# ddCOSMO on two spheres: equations, Schwarz rate and scaling

## 1. Model and conventions

In the conductor-like screening model (COSMO) a fixed solute charge density $\rho$ lies inside a cavity $\Omega$, a union of open balls $\Omega_j$ with centres $\mathbf O_j$ and radii $R_j$. We use SI units, and $V$ is the potential of $\rho$ in vacuum. The reaction potential $W$ is the potential of the apparent surface charge that a grounded conductor outside the cavity would carry. The model is

$$\nabla^2W=0\ \text{ in }\Omega,\qquad W=-V\ \text{ on }\partial\Omega,\qquad G=\frac f2\int\rho\,W\,d^3r. \tag{1}$$

Here $G$ is the electrostatic solvation energy. The factor $f$ depends on the relative permittivity $\varepsilon$ of the solvent and is fixed in Section 8.

Our example is a model of N₂: two balls of equal radius $R$, centred on the $z$ axis at $-d/2$ (ball 1) and $+d/2$ (ball 2), with $0<d<2R$. Their surfaces meet in a circle of radius $a$, the **rim**. Each sphere has a **buried cap** $C_j$ of half-angle $\alpha$ inside the other ball, and the rest of it is **exposed**. We write

$$c=\frac{d}{2R}=\cos\alpha,\qquad a=R\sin\alpha,\qquad \beta=\pi-\alpha .$$

The solute is a point quadrupole at the midpoint. It is the limit $\ell\to0$ of charges $Q$ at $z=\pm\ell$ and $-2Q$ at $z=0$, with $\Theta=2Q\ell^2$ fixed. With $P_l$ the Legendre polynomials,

$$V=\frac{\Theta\,P_2(\cos\theta)}{4\pi\varepsilon_0r^3},\qquad \int\rho\,W\,d^3r=\frac\Theta2\,\partial_z^2W(0). \tag{2}$$

## 2. The ddCOSMO equations

Domain decomposition (the "dd") replaces (1) by one Dirichlet problem per ball. The restriction $W_j$ of $W$ to $\Omega_j$ is harmonic. In real orthonormal spherical harmonics, with $r_j$ and $\mathbf n_j$ the distance and direction from $\mathbf O_j$,

$$W_j=\sum_{l,m}X_{jlm}\left(\frac{r_j}{R_j}\right)^lY_{lm}(\mathbf n_j). \tag{3}$$

Let a point of sphere $j$ lie in $N$ other balls. Give each of these balls the weight $w_{jk}=1/N$ and all others the weight zero, and put $U_j=1-\sum_kw_{jk}$. Then $U_j$ is 1 on exposed parts and 0 on buried parts. On an exposed part $W_j=-V$. On a buried part $W_j$ equals each neighbour's $W_k$, and hence their average. Both cases are contained in

$$W_j-\sum_{k\ne j}w_{jk}W_k=-U_jV\quad\text{on sphere }j. \tag{4}$$

Insert (3) and project on $Y_{lm}(\mathbf n_j)$. The result is the linear system $LX=g$, with identity matrices as diagonal blocks and, for $k\neq j$,

$$L_{jlm,\,kl'm'}=-\oint w_{jk}\,Y_{lm}(\mathbf n_j)\left(\frac{r_k}{R_k}\right)^{l'}Y_{l'm'}(\mathbf n_k)\,d\mathbf n_j,\qquad g_{jlm}=-\oint U_jV\,Y_{lm}\,d\mathbf n_j. \tag{5}$$

The block $(j,k)$ vanishes unless balls $j$ and $k$ overlap, so $L$ is block-sparse. Truncate (3) at $l\le l_{\max}$. For $N_s$ spheres with at most $\nu$ neighbours each, the off-diagonal blocks then hold at most $N_s\nu\,(l_{\max}+1)^4$ entries. At fixed $\nu$ and $l_{\max}$, the cost of applying $L$ is linear in $N_s$.

Splitting $\rho$ into parts $\rho_j$ supported in $\Omega_j$ gives the energy

$$G=\frac f2\sum_{j,l,m}X_{jlm}\int\rho_j\left(\frac{r_j}{R_j}\right)^lY_{lm}(\mathbf n_j)\,d^3r. \tag{6}$$

## 3. Dimensional analysis

The two lengths $d$ and $R$ form one dimensionless group, $c$. Since $W$ is linear in $\Theta$, the energy is quadratic in it, and $\Theta^2/(\varepsilon_0R^5)$ has the dimension of an energy. Therefore

$$G=-f\,E_0\,F(c),\qquad E_0=\frac{\Theta^2}{8\pi\varepsilon_0R^5}. \tag{7}$$

At $c=0$ the cavity is one sphere and $W=-\Theta r^2P_2/(4\pi\varepsilon_0R^5)$. Equation (2) then gives $F(0)=1$.

The matrix $L$ contains angles and ratios of lengths, but neither $\Theta$ nor $\varepsilon$. The convergence rate of the iteration below is therefore a function of $c$ and of the truncation. If the radii are scaled as $R=sR_0$ at fixed $d$, then $c\propto1/s$. Large $s$ is the limit of **merged spheres**, $c\to0$. The limit of **touching spheres**, $\alpha\to0$, is reached as $s$ falls to $d/(2R_0)$.

## 4. The Schwarz bound for two balls

One **sweep** of the alternating Schwarz method solves (4) in ball 1 with the current $W_2$, and then in ball 2 with the new $W_1$. This is the block Gauss–Seidel iteration for $LX=g$. In Sections 4 to 6 the expansion (3) is not truncated and the starting error is bounded. The maximum principle then applies regardless of the values on the rim, which is a curve and has zero area.

The error $e_j^{(n)}=W_j^{(n)}-W$ after sweep $n$ is harmonic in ball $j$. It vanishes on the exposed part and equals the neighbour's latest error on $C_j$.

Define the **harmonic measure** $\omega_j$ as the bounded harmonic function in ball $j$ that is 1 on $C_j$ and 0 on the exposed part. Write $\|\cdot\|_C$ for the supremum of the modulus over $C$. The maximum principle gives

$$|e_1^{(n+1)}|\le\omega_1\,\|e_2^{(n)}\|_{C_1},\qquad |e_2^{(n+1)}|\le\omega_2\,\|e_1^{(n+1)}\|_{C_2}.$$

Evaluate the first inequality on $C_2$, which lies inside ball 1, and the second on $C_1$. Combining them,

$$\|e_2^{(n+1)}\|_{C_1}\le q\,\|e_2^{(n)}\|_{C_1},\qquad q=\Big(\sup_{C_2}\omega_1\Big)\Big(\sup_{C_1}\omega_2\Big). \tag{8}$$

Each sweep thus multiplies the error bound by the product of the maximal harmonic measures, each taken over the other sphere's buried cap. The argument does not require equal radii. Because $\omega_j\le1$, the norm in (8) also bounds the error throughout both balls in the following sweep.

## 5. The rate for equal spheres

### Coordinates

Introduce toroidal coordinates $\xi\ge0$ and $-\pi<\psi\le\pi$ about the rim. With $r_\perp$ the distance from the axis,

$$r_\perp=\frac{a\sinh\xi}{D},\qquad z=\frac{a\sin\psi}{D},\qquad D=\cosh\xi+\cos\psi .$$

The axis is $\xi=0$ and the rim is $\xi\to\infty$. Each surface of constant $\psi$ is a spherical cap bounded by the rim.

| Ball | Interior | Buried cap | Exposed part |
|---|---|---|---|
| 1 | $-\beta<\psi<\alpha$ | $\psi=\alpha$ | $\psi=-\beta$ |
| 2 | $-\alpha<\psi<\beta$ | $\psi=-\alpha$ | $\psi=\beta$ |

For an axially symmetric function $v$, the Laplacian obeys

$$\nabla^2\big(\sqrt D\,v\big)=\frac{D^{5/2}}{a^2}\left(v_{\xi\xi}+\coth\xi\;v_\xi+\tfrac14v+v_{\psi\psi}\right). \tag{9}$$

### Upper bound

Put $E=\cosh\xi+c$, which is the value of $D$ on both buried caps, and consider

$$B=\sqrt{\frac DE}\;\frac{\psi+\beta}{\pi}.$$

This function is bounded, equals 1 on $C_1$ and vanishes on the exposed part of sphere 1. It therefore has the boundary values of $\omega_1$. Equation (9) gives

$$\nabla^2B=-\frac{D^{5/2}}{a^2}\,\frac{\psi+\beta}{\pi}\,\frac{2cE+3(1-c^2)}{4E^{5/2}}<0$$

inside ball 1. So $B$ is strictly superharmonic, and $\omega_1<B$ there. On $C_2$ the function $B$ has the constant value

$$\mu=\frac{\beta-\alpha}{\pi}=1-\frac{2\alpha}{\pi}=\frac2\pi\arcsin c .$$

Hence $\sup_{C_2}\omega_1\le\mu$, and mirror symmetry gives the same bound for $\omega_2$.

### The bound is sharp

For $\tau>0$ the conical function $p_\tau(\xi)=P_{-1/2+i\tau}(\cosh\xi)$ solves $p''+\coth\xi\,p'+(\tfrac14+\tau^2)p=0$. It equals 1 on the axis, and its envelope falls as $e^{-\xi/2}$. By (9), the function $\sqrt D\,p_\tau\sinh[\tau(\psi+\beta)]$ is a bounded harmonic function in ball 1, and it vanishes on the exposed part.

Its values on $C_2$ are its values on $C_1$, at the same $\xi$, multiplied by

$$\lambda(\tau)=\frac{\sinh[(\pi-2\alpha)\tau]}{\sinh\pi\tau}.$$

An error of this shape is multiplied by $\lambda^2$ in every sweep. As $\tau\to0$, $\lambda$ tends to $\mu$, so no factor below $\mu^2$ holds for all bounded errors. Together with (8) and the upper bound, this proves

$$\boxed{\,q=\mu^2=\left(\frac2\pi\arcsin\frac d{2R}\right)^2\,} \tag{10}$$

Since $\omega_1<\mu$ at every point of $C_2$ inside ball 1, the supremum is approached at the rim. For comparison, the pole of $C_2$ lies on the axis at the signed distance $\zeta R$ from $\mathbf O_1$, with $\zeta=2c-1$. Poisson's formula gives there

$$\omega_{\rm pole}=\frac12\int_c^1\frac{(1-\zeta^2)\,du}{(1+\zeta^2-2\zeta u)^{3/2}}=\frac{c}{1+2\sin(\alpha/2)} .$$

## 6. Limits of the rate

A reduction of the error norm in (8) by a factor $t<1$ is guaranteed after $n$ sweeps, where $n$ is

$$n_t=\frac{\ln(1/t)}{-\ln q} \tag{11}$$

rounded up to an integer.

**Merged spheres.** Expanding the arcsine in (10),

$$q=\left(\frac{d}{\pi R}\right)^2\left[1+\frac{c^2}{3}+O(c^4)\right]. \tag{12}$$

The factor $q$ falls as $s^{-2}$. To leading order $n_t=\ln(1/t)/[2\ln(\pi R/d)]$, so the sweep count falls with the inverse logarithm of the radius.

**Touching spheres.** Expanding $-\ln q=-2\ln(1-2\alpha/\pi)$,

$$-\ln q=\frac{4\alpha}{\pi}\left[1+\frac\alpha\pi+O(\alpha^2)\right],\qquad n_t=\frac{\pi\ln(1/t)}{4\alpha}\left[1-\frac\alpha\pi+O(\alpha^2)\right].$$

The overlap depth $\Delta=2R-d$ satisfies $\Delta/R=4\sin^2(\alpha/2)$. It follows that $\alpha=\sqrt{\Delta/R}\,[1+\Delta/(24R)+\dots]$, and the sweep count diverges as $\sqrt{R/\Delta}$.

**Crossover.** The two regimes mirror each other, because $\mu=(2/\pi)\arcsin c$ and $1-\mu=(2/\pi)\arcsin(a/R)$. Their small parameters $c$ and $a/R$ are equal at $c=1/\sqrt2$. There the spheres cut at right angles and $q=1/4$.

## 7. The energy and its limits

### A single integral for $F$

Take a source point on the axis at $z_0=a\tan(\psi_0/2)$, with $D_0=1+\cos\psi_0$. Mehler's integral for the inverse distance is

$$\frac1{|\mathbf r-\mathbf r_0|}=\frac{\sqrt{DD_0}}{a}\int_0^\infty\frac{\cosh[\tau(\pi-|\psi-\psi_0|)]}{\cosh\pi\tau}\,p_\tau(\xi)\,d\tau .$$

Average over two sources at $\pm\psi_0$ inside the cavity. On the wall $\psi=\pm\beta$, the numerator becomes $\cosh\alpha\tau\,\cosh\tau\psi_0$. Multiplying this by $-\cosh\tau\psi/\cosh\beta\tau$ under the integral gives a harmonic function with the opposite wall values, which is the reaction potential.

For a mirror-symmetric set of charges $Q_i$ on the axis, (1) then becomes

$$G=-\frac{f}{8\pi\varepsilon_0a}\int_0^\infty K\Big[\sum_iQ_i\,\phi_\tau(z_i)\Big]^2d\tau,\qquad K=\frac{\cosh\alpha\tau}{\cosh\pi\tau\,\cosh\beta\tau},$$

where $\phi_\tau$ is $\sqrt D\cosh\tau\psi$ on the axis:

$$\phi_\tau(z)=\frac{\sqrt2\,\cosh[2\tau\arctan(z/a)]}{\sqrt{1+z^2/a^2}}=\sqrt2\left[1+\frac{4\tau^2-1}{2}\,\frac{z^2}{a^2}+\dots\right].$$

For the point quadrupole the sum over charges is $\Theta(4\tau^2-1)/(\sqrt2\,a^2)$. Comparison with (7) yields

$$F=\frac1{2\sin^5\alpha}\int_0^\infty h\,K\,d\tau,\qquad h=(4\tau^2-1)^2. \tag{13}$$

### Merged spheres

Put $\delta=\pi/2-\alpha=c+O(c^3)$ and $T=\tanh(\pi\tau/2)$. The addition theorem gives

$$K\cosh\pi\tau=\frac{1-T\tanh\delta\tau}{1+T\tanh\delta\tau}=1-2\delta\tau T+2\delta^2\tau^2T^2+O(\delta^3).$$

The integrals of $h/\cosh\pi\tau$ and $h\tau T/\cosh\pi\tau$ over $\tau>0$ are $2$ and $25/8$. With $\sin^{-5}\alpha=1+\tfrac52c^2+\dots$,

$$F=1-\frac{25}{8}c+A_2c^2+O(c^3),\qquad A_2=\frac52+\int_0^\infty\frac{h\,\tau^2T^2}{\cosh\pi\tau}\,d\tau. \tag{14}$$

The coefficient is $A_2$ = 8.87. The quadratic term equals the linear term in size at $c$ = 0.352.

### Touching spheres

For small $\alpha$,

$$K\cosh^2\pi\tau=\frac1{1-\tanh\pi\tau\,\tanh\alpha\tau}=1+\alpha\tau\tanh\pi\tau+O(\alpha^2).$$

The integrals of $h/\cosh^2\pi\tau$ and $h\tau\tanh\pi\tau/\cosh^2\pi\tau$ are $4/(5\pi)$ and $2/(3\pi^2)$. Therefore

$$F=\frac{2}{5\pi\alpha^5}\left[1+\frac{5\alpha}{6\pi}+O(\alpha^2)\right],\qquad G\simeq-\frac{f\,\Theta^2}{20\pi^2\varepsilon_0a^5}.$$

At leading order the rim radius $a$, which is the distance from the quadrupole to the nearest wall, replaces $R$ as the length that sets the energy.

### Crossover and sensitivity to the radius

$F$ falls at small $c$ and diverges as $c\to1$, so it has a minimum in between. Differentiating (13),

$$\frac{dF}{d\alpha}=\frac1{2\sin^5\alpha}\int_0^\infty hK\,\big[\tau(\tanh\alpha\tau+\tanh\beta\tau)-5\cot\alpha\big]\,d\tau .$$

This derivative vanishes at $c_*$ = 0.376, where $F$ = 0.544. At fixed $d$, the response of the energy to the scale factor is

$$\frac{d\ln|G|}{d\ln s}=-5+\cot\alpha\,\frac{d\ln F}{d\alpha}. \tag{15}$$

This exponent is $-5+\tfrac{25}{8}c+O(c^2)$ for merged spheres. It passes through $-5$ at $c_*$ and diverges as $-5/\alpha^2$ for touching spheres.

## 8. The permittivity

We choose $f$ so that (1) reproduces the dielectric energy of a quadrupole at the centre of one sphere. Up to a common factor, the total potential is $(r^{-3}-fr^2/R^5)P_2$ inside and $(1-f)r^{-3}P_2$ outside, which is continuous at $r=R$. Continuity of the normal displacement requires $3+2f=3\varepsilon(1-f)$, so

$$f=\frac{\varepsilon-1}{\varepsilon+2/3}=\frac{y}{1+y},\qquad y=\tfrac35(\varepsilon-1). \tag{16}$$

Using this $f$ at every $c$ is a premise of the model.

For weak screening, $f=y\,[1-y+O(y^2)]$. For strong screening, $f=1-5/(3\varepsilon)+O(\varepsilon^{-2})$. The leading terms $y$ and $1$ cross at $\varepsilon=8/3$, where $f=1/2$.

## 9. Truncating the expansion

For our solute, axial symmetry removes the terms with $m\ne0$. Measure each polar angle $\theta_j$ from the direction towards the other centre. By mirror symmetry both balls then share one set of coefficients:

$$W_j=\frac{\Theta}{4\pi\varepsilon_0R^3}\sum_lx_l\left(\frac{r_j}{R}\right)^lP_l(\cos\theta_j).$$

On the axis, $(r_2/R)^nP_n(\cos\theta_2)$ equals $(2c-\zeta)^n$, with $\zeta=(r_1/R)\cos\theta_1$. Each power $\zeta^k$ continues off the axis as the harmonic function $(r_1/R)^kP_k(\cos\theta_1)$. With $u=\cos\theta_1$, equation (5) reduces to $(1-M)\,x=\gamma$, where

$$M_{ln}=\frac{2l+1}{2}\sum_{k=0}^n\binom nk(-1)^k(2c)^{n-k}\int_c^1P_lP_k\,du,$$

$$\gamma_l=-\frac{2l+1}2\int_{-1}^cP_l\,\frac{3(u-c)^2-\sigma^2}{2\sigma^5}\,du,\qquad \sigma^2=1+c^2-2cu .$$

Assign the quadrupole to ball 1, where it sits at $\zeta=c$. Equations (2) and (6) give

$$F_{l_{\max}}=-\sum_{l=2}^{l_{\max}}\frac{l(l-1)}2\,c^{\,l-2}x_l. \tag{17}$$

A nonzero energy thus requires $l_{\max}\ge2$.

In the truncated system, one sweep multiplies the error vector by $M^2$. For $l_{\max}=0$, $M$ is the buried fraction of the surface, $b=(1-c)/2$, and the factor per sweep is $b^2$. This factor falls with $c$, whereas $q$ rises. The two are equal at $c_0$ = 0.432, and $b^2>q$ for $c<c_0$. The premise of an untruncated expansion in (8) and (10) therefore cannot be dropped.

The plot below shows the factor per sweep against $c$ for two equal spheres: the untruncated $q$ of (10), its leading forms $(2c/\pi)^2$ and $e^{-4\alpha/\pi}$ from Section 6, and $b^2$ for $l_{\max}=0$. The factor $q$ rises from 0 to 1 between the two limiting forms, following the lower one for merged spheres and approaching the upper one for touching spheres, and it passes through $1/4$ at $c=1/\sqrt2$. The truncated factor $b^2$ instead falls from $1/4$ to 0 and crosses $q$ at $c_0$ = 0.432.

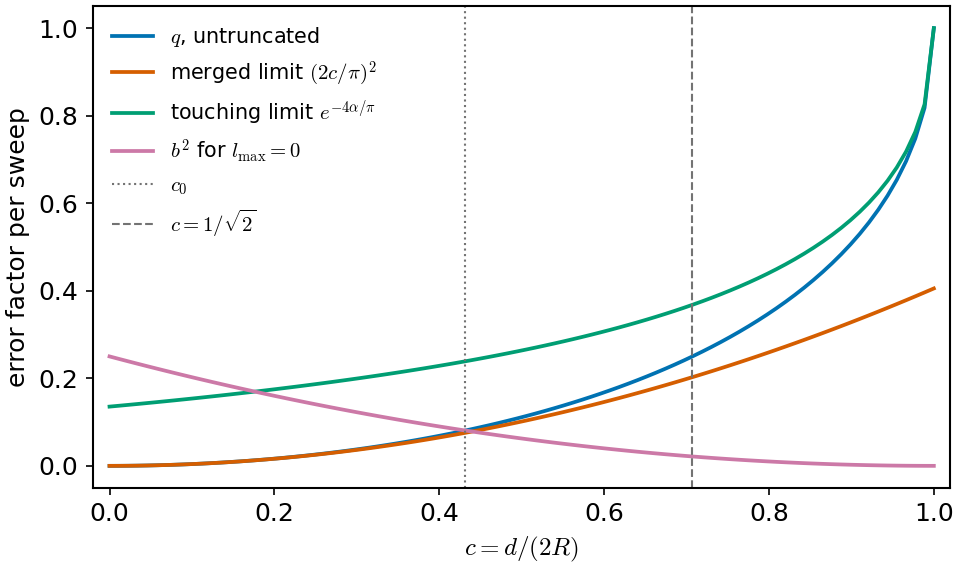

## 10. Numbers for the N₂ model

The assumed parameters are a distance $d$ = 1.1 Å, an unscaled radius $R_0$ = 1.5 Å, a quadrupole moment $\Theta/e$ = −0.3 Å² (with $e$ the elementary charge) and a permittivity $\varepsilon$ = 80. All results below belong to this model. We take the scale factor $s$ = 1.2, which gives $R$ = 1.80 Å, $c$ = 0.306, $\alpha$ = 72.2° and $a$ = 1.71 Å.

**Rate.** The maximal harmonic measure is $\mu$ = 0.198, compared with $\omega_{\rm pole}$ = 0.140 at the pole. The factor per sweep is $q$ = 0.0391. Since $c<1/\sqrt2$, the model lies on the merged side of the crossover. The leading term of (12) gives 0.0378, and the first correction brings this to 0.0390. For a tolerance $t$ = 10⁻⁶, 5 sweeps suffice in the norm of (8). The model also has $c<c_0$, so the factor for $l_{\max}=0$, $b^2$ = 0.121, exceeds $q$.

**Energy.** The scale is $E_0$ = 34.3 meV, and $f$ = 0.979. The integral (13) gives $F$ = 0.557, so that $G$ = −18.7 meV. At this $c$ the quadratic term of (14) is more than half the linear term, and the three terms shown there sum to 0.873, which exceeds $F$. The exponent (15) is −4.80. A second assumed permittivity, $\varepsilon$ = 2, lies below the crossover of (16) and gives $G$ = −7.16 meV.

**Truncation.** Solving $(1-M)\,x=\gamma$ and using (17) gives the following values.

| $l_{\max}$ | $F_{l_{\max}}$ | $G$ (meV) |
|---|---|---|
| 2 | 0.425 | −14.3 |
| 4 | 0.554 | −18.6 |
| 6 | 0.539 | −18.1 |
| 8 | 0.550 | −18.5 |

The last row differs from the integral (13) by 1.3 percent.

**Scaling the radii.** At fixed $d$, $\Theta$ and $t$, and with $\varepsilon$ = 80, equations (7), (10), (11) and (13) give:

| $s$ | $c$ | $q$ | Sweeps | $F$ | $G$ (meV) |
|---|---|---|---|---|---|
| 0.4 | 0.917 | 0.545 | 23 | 14.7 | −1.20 × 10⁵ |
| 0.6 | 0.611 | 0.175 | 8 | 0.758 | −814 |
| 1.2 | 0.306 | 0.0391 | 5 | 0.557 | −18.7 |
| 2 | 0.183 | 0.0138 | 4 | 0.644 | −1.68 |

In terms of the scale factor, the spheres cut at right angles at $s$ = 0.519. The factors $b^2$ and $q$ are equal at $s$ = 0.849, and the energy exponent passes through $-5$ at $s$ = 0.976. The chosen value $s$ = 1.2 lies above all three crossovers.